Peak response of the middle layer in a stacked-junction pixel

STATEMENT

Depth z is measured from the illuminated silicon surface. The middle layer collects between the depths z₁ and z₂, with 0 < z₁ < z₂. Its internal efficiency η is the number of electrons it collects per photon entering the silicon. The model has four premises:

- Light enters at normal incidence, passes through once and decays as exp(−az), where a is the absorption coefficient.
- Each absorbed photon creates one electron–hole pair.
- Every electron created between z₁ and z₂ is collected by the layer.
- No electron created elsewhere reaches it.

1. Peak. As a function of a at fixed boundaries, η has a single maximum. With r = z₁/z₂ it lies at

a* = ln(z₂/z₁)/(z₂ − z₁), with η* = (1 − r) r^(r/(1 − r)).

2. Boundaries from two readings. Let η₁ be the efficiency at absorption coefficient k, and η₂ that at 2k. Define

x = (η₂/η₁ + η₁)/2, y = (η₂/η₁ − η₁)/2.

Then z₁ = −ln(x)/k and z₂ = −ln(y)/k. A pair of readings with η₁ > 0 corresponds to a layer with 0 < z₁ < z₂ exactly when η₁² < η₂ < η₁(2 − η₁).

3. Errors. Let the two readings have independent errors with the same standard error σ, and let k be known. For a quantity f(z₁, z₂) with partial derivatives f₁ = ∂f/∂z₁ and f₂ = ∂f/∂z₂, the standard error to first order is

σ(f) = [σ/(kη₁)] √[(f₁y/x + f₂x/y)² + (f₁/x + f₂/y)²/4].

PROBLEM

A model silicon pixel is read at two wavelengths. Their absorption coefficients are assumed to be k = 0.1 µm⁻¹ and 2k = 0.2 µm⁻¹. The readings below are made for the exercise and rounded to three decimals:

η₁ = 0.369 at k
η₂ = 0.359 at 2k

Each has a standard error σ = 0.002, rounding included, and the two errors are independent. Find the boundaries of the middle layer, the absorption coefficient at which it responds most strongly, its efficiency there, and the standard errors of all four.

SOLUTION

The readings satisfy the condition in part 2, since η₁² = 0.136 and η₁(2 − η₁) = 0.602 enclose η₂. Their ratio is η₂/η₁ = 0.9729, so

x = 0.6709 and y = 0.3019.

Parts 1 to 3 then give:

z₁ = 3.99 µm, standard error 0.05 µm
z₂ = 11.97 µm, standard error 0.15 µm
a* = 0.1376 µm⁻¹, standard error 0.0017 µm⁻¹
η* = 0.3850, standard error 0.0015

The peak lies between the two absorption coefficients used. Its efficiency has a smaller standard error than either reading. These results belong to the model pixel with the assumed k.

The internal efficiency η of the middle layer is plotted against the absorption coefficient a, with the boundaries fixed at the inferred depths z₁ = 3.99 µm and z₂ = 11.97 µm. The curve passes through both readings, which lie on either side of its maximum at a*.

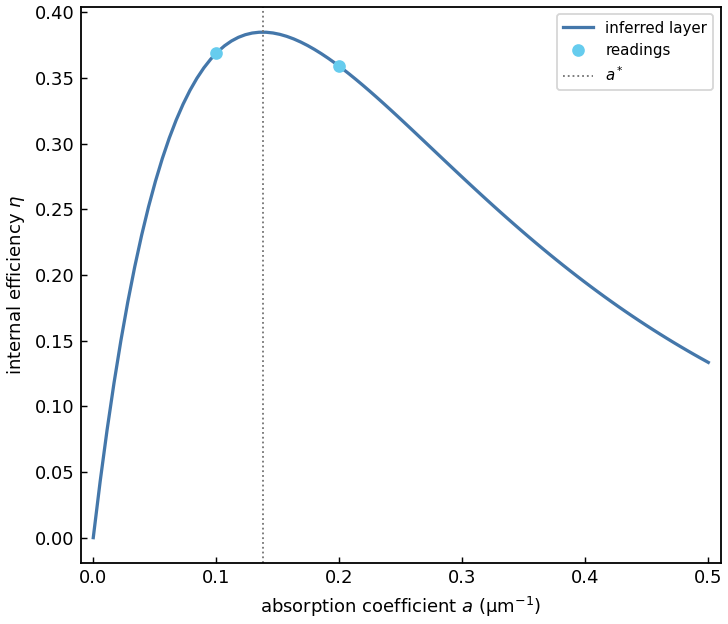

PROOF OF THE PEAK

The fraction of entering photons absorbed between z and z + dz is a exp(−az) dz. Integration from z₁ to z₂ gives

η(a) = exp(−az₁) − exp(−az₂).

Its derivative is

dη/da = exp(−az₁) [z₂ exp(−a(z₂ − z₁)) − z₁].

The bracket decreases steadily with a, from z₂ − z₁ > 0 at a = 0 towards −z₁ < 0. It therefore vanishes once, and η rises before that point and falls after it. Setting the bracket to zero gives exp(−a(z₂ − z₁)) = z₁/z₂, hence the stated a*.

At this point a*z₁ = −[r/(1 − r)] ln r, so exp(−a*z₁) = r^(r/(1 − r)). The second exponential is r times the first. Their difference is the stated η*.

PROOF OF THE INVERSION

Put x = exp(−kz₁) and y = exp(−kz₂). Doubling the absorption coefficient squares both exponentials, so

η₁ = x − y,
η₂ = x² − y² = (x − y)(x + y).

Division gives x + y = η₂/η₁. Half the sum and half the difference of this equation and x − y = η₁ are the stated x and y. The logarithms then give the depths.

The ordering 0 < z₁ < z₂ is equivalent to 0 < y < x < 1. Here x > y means η₁ > 0, y > 0 means η₂ > η₁², and x < 1 means η₂ < η₁(2 − η₁).

HOW THE ERRORS CARRY THROUGH

Small changes of the readings obey

dη₁ = dx − dy, dη₂ = 2x dx − 2y dy.

Solving for dx and dy, with x − y = η₁, gives

dx = (dη₂/2 − y dη₁)/η₁,
dy = (dη₂/2 − x dη₁)/η₁.

Since dz₁ = −dx/(kx) and dz₂ = −dy/(ky),

dz₁ = (y dη₁ − dη₂/2)/(kxη₁),
dz₂ = (x dη₁ − dη₂/2)/(kyη₁).

Both depths depend on both readings, so their errors are correlated. Insert these expressions into df = f₁ dz₁ + f₂ dz₂ and collect the coefficients of dη₁ and dη₂. Independent errors add in quadrature, which proves part 3.

For the depths themselves the formula reduces to

σ(z₁) = σ √(y² + 1/4)/(kxη₁),
σ(z₂) = σ √(x² + 1/4)/(kyη₁).

Because y < x, the deeper boundary has the larger standard error.

For f = a*, differentiation of part 1 gives

f₁ = (a* − 1/z₁)/(z₂ − z₁),
f₂ = (1/z₂ − a*)/(z₂ − z₁).

For f = η*, the shift of a* contributes nothing to first order, because dη/da = 0 at the peak. What remains is

f₁ = −a* exp(−a*z₁),
f₂ = a* exp(−a*z₂).

A common scale error in the two absorption coefficients acts differently. The values of x and y come from the readings alone. Multiplying k by a factor therefore divides both depths by that factor and multiplies a* by it. The ratio r and the peak efficiency η* stay unchanged.

WHY THE PAIR LOCATES THE PEAK WELL

The second derivative of η at the maximum is

d²η/da² = z₁² exp(−a*z₁) − z₂² exp(−a*z₂) = −z₁z₂η*.

To second order, the efficiency has dropped by σ at a distance √[2σ/(z₁z₂η*)] from a*. For the inferred layer this distance is 0.0147 µm⁻¹, larger than the standard error of a* obtained from the pair. The pair locates the peak through the boundaries, without having to resolve the flat top of the curve.

CHECK OF THE INFERENCE

The readings were computed from boundaries at 4 µm and 12 µm and then rounded. Each inferred depth lies within one standard error of the depth used.